\textbf{Question: does the wall-current formula need a pure sine?}

\begin{quote}
The heater in my SiH$_4$/N$_2$O deposition chamber is grounded through straps with a combined inductance $L$ of 20 nH. Return current can also cross the wall sheath, with capacitance $C$ of 1 nF. At 13.56 MHz I treat the two as lossless parallel paths and get
\begin{equation}
\left|\frac{I_w}{I}\right|=\frac{x}{|1-x|},\qquad x=\omega^2LC ,
\label{eq:sine}
\end{equation}
which gives a wall fraction of 0.170. The current $I$ is assumed sinusoidal. What changes if it carries a few percent of harmonics?
\end{quote}

\textbf{Answer}

The sine enters when a second time derivative is replaced by $-\omega^2$. Undo that step and each harmonic gets its own wall fraction.

Keep the rest of your model: plasma and heater form one rf node, $L$ and $C$ are constant, and the total current $I(t)$ is prescribed. Both paths carry the same voltage $V$, so $V=L\,\dot I_s$ for the strap current $I_s$ and $I_w=C\,\dot V$ for the wall current. With $I_s=I-I_w$,
\begin{equation}
I_w+LC\,\ddot I_w=LC\,\ddot I .
\label{eq:ode}
\end{equation}
This holds for any waveform. Setting $\ddot I=-\omega^2I$ and $\ddot I_w=-\omega^2I_w$ gives $I_w=-xI/(1-x)$, which is your formula.

Now let
\begin{equation}
I(t)=I_1\Big[\cos\omega t+\sum_{n\ge2}a_n\cos(n\omega t+\varphi_n)\Big].
\end{equation}
Equation (\ref{eq:ode}) is linear. If $n^2x\neq1$ for every integer $n$, its solution with the drive's period multiplies the amplitude of harmonic $n$ by
\begin{equation}
g_n=\frac{n^2x}{|1-n^2x|}.
\end{equation}

Define the wall fraction $\rho$ as the ratio of rms currents, which reduces to (\ref{eq:sine}) for a sine. Cross terms between different harmonics average to zero over a period, so the phases drop out:
\begin{equation}
\rho^2=\frac{g_1^2+\sum a_n^2g_n^2}{1+\sum a_n^2}.
\label{eq:full}
\end{equation}
Expanding to first order in the $a_n^2$ gives $\rho\simeq g_1(1+\delta)$ with
\begin{equation}
\delta=\frac12\sum_{n\ge2}a_n^2\left(\frac{g_n^2}{g_1^2}-1\right)
=\frac12\sum_{n\ge2}a_n^2\,\frac{(n^2-1)(n^2+1-2n^2x)}{(1-n^2x)^2}.
\label{eq:delta}
\end{equation}
For $x<1/2$ every term is positive, so harmonics raise the wall fraction.

\textbf{Your chamber.} Here $x$ is 0.145, and the resonance $1/(2\pi\sqrt{LC})$ lies at 35.6 MHz, between the second harmonic at 27.1 MHz and the third at 40.7 MHz. The harmonic content is not specified, so I assume $a_2=a_3=0.02$ and no higher harmonics.

\begin{center}
\begin{tabular}{ccc}
$n$ & $g_n$ & contribution to $\delta$ \\
\hline
1 & 0.170 & -- \\
2 & 1.39 & 1.31\% \\
3 & 4.26 & 12.6\%
\end{tabular}
\end{center}

The first correction is therefore 13.9\% of the sine result. The unexpanded ratio (\ref{eq:full}) gives an increase of 13.0\%, taking the wall fraction from 0.170 to 0.192.

The unexpanded ratio (\ref{eq:full}), its first-order form and the pure-sine value are plotted against the common amplitude $a_2=a_3$, with $x$ fixed at 0.145 and no higher harmonics. The wall fraction climbs away from the sine value increasingly steeply as the harmonics grow. The first-order form follows it at small amplitudes, then overestimates the rise.

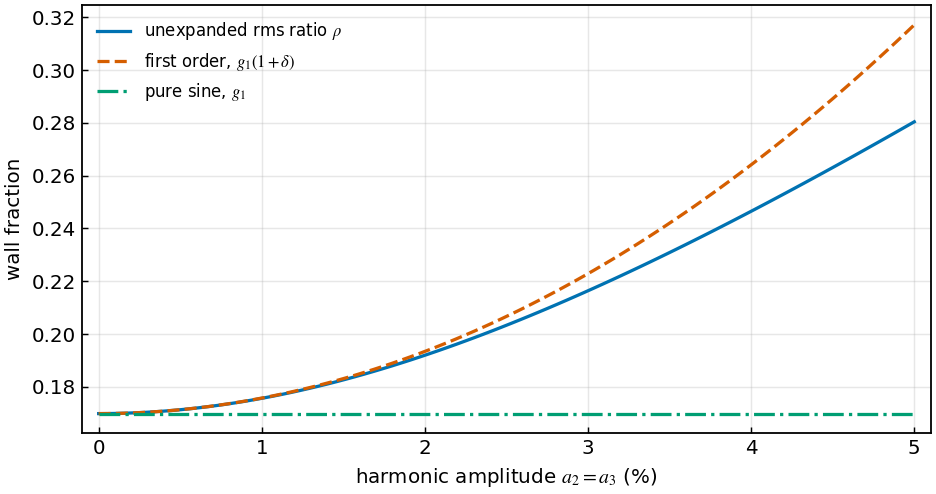

Most of the increase comes from the third harmonic. In (\ref{eq:delta}) it has both the larger numerator and the smaller denominator. At this $x$, a harmonic that is small in the total current is therefore a larger share of the wall current: the third harmonic's amplitude there is 50.2\% of the fundamental's, against 2\% in $I$.